A light sensor needs a p-type semiconductor film that recovers quickly after each weak light pulse. Two limits are set, both relative to the free electrons created by one pulse:

- 200 ns after the pulse, fewer than 1 % are still free.
- When the next pulse arrives, fewer than 1 % remain in the film, free or trapped.

Choose one of four films and a pulse spacing of 300, 400 or 500 ns. The decays are calculated for bare films with nearly empty traps. Films A, B and C differ only in the rate $k_d$ at which a trapped electron is lost to a hole. Trapped electrons can also be released. Free electrons are lost directly at the same rate $k_0$ in all four films.

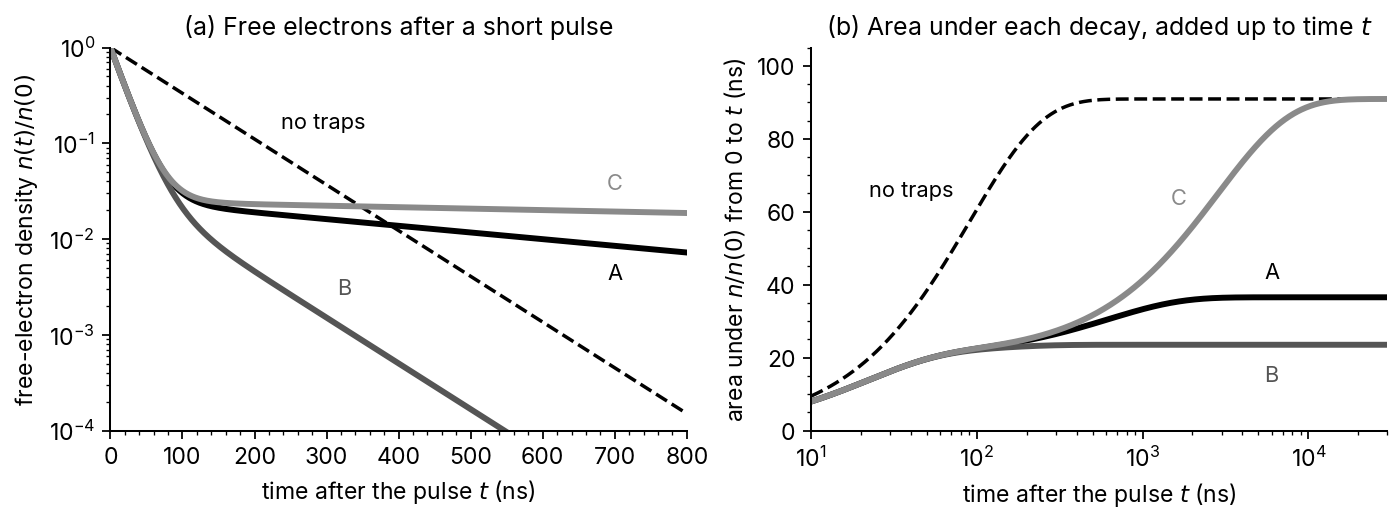

**Film.** In panel (a), go up from 200 ns. Only B lies below $10^{-2}$, by about a factor of two.

**Hidden rate.** The second limit includes trapped electrons, which are not drawn. Lay a ruler along B beyond 300 ns and slide it, without turning it, to the dashed line. The slopes tell you $k_d$: slower loss from the traps than from the band would make B's tail flatter than the dashed line, faster loss would make it steeper. So here

$$k_d = k_0 \approx \frac{\ln(1/0.00015)}{800\ \text{ns}} \approx 0.011\ \text{ns}^{-1}.$$

**Spacing.** With equal loss rates, trapping and release only move electrons between two stores that drain equally fast. B's total store therefore follows the dashed line, far above B's own curve. Read that line at your three spacings: only 500 ns passes. The limit is reached at $\ln(100)/0.011 \approx 419$ ns.

**Choice:** film B with pulses every 500 ns, a margin of about 80 ns. At that moment the film holds over twenty times more electrons than its free-electron curve shows.

**Price:** the final heights in panel (b) are proportional to the free-electron density under steady weak light. Compare B with the dashed curve: B keeps only about a quarter.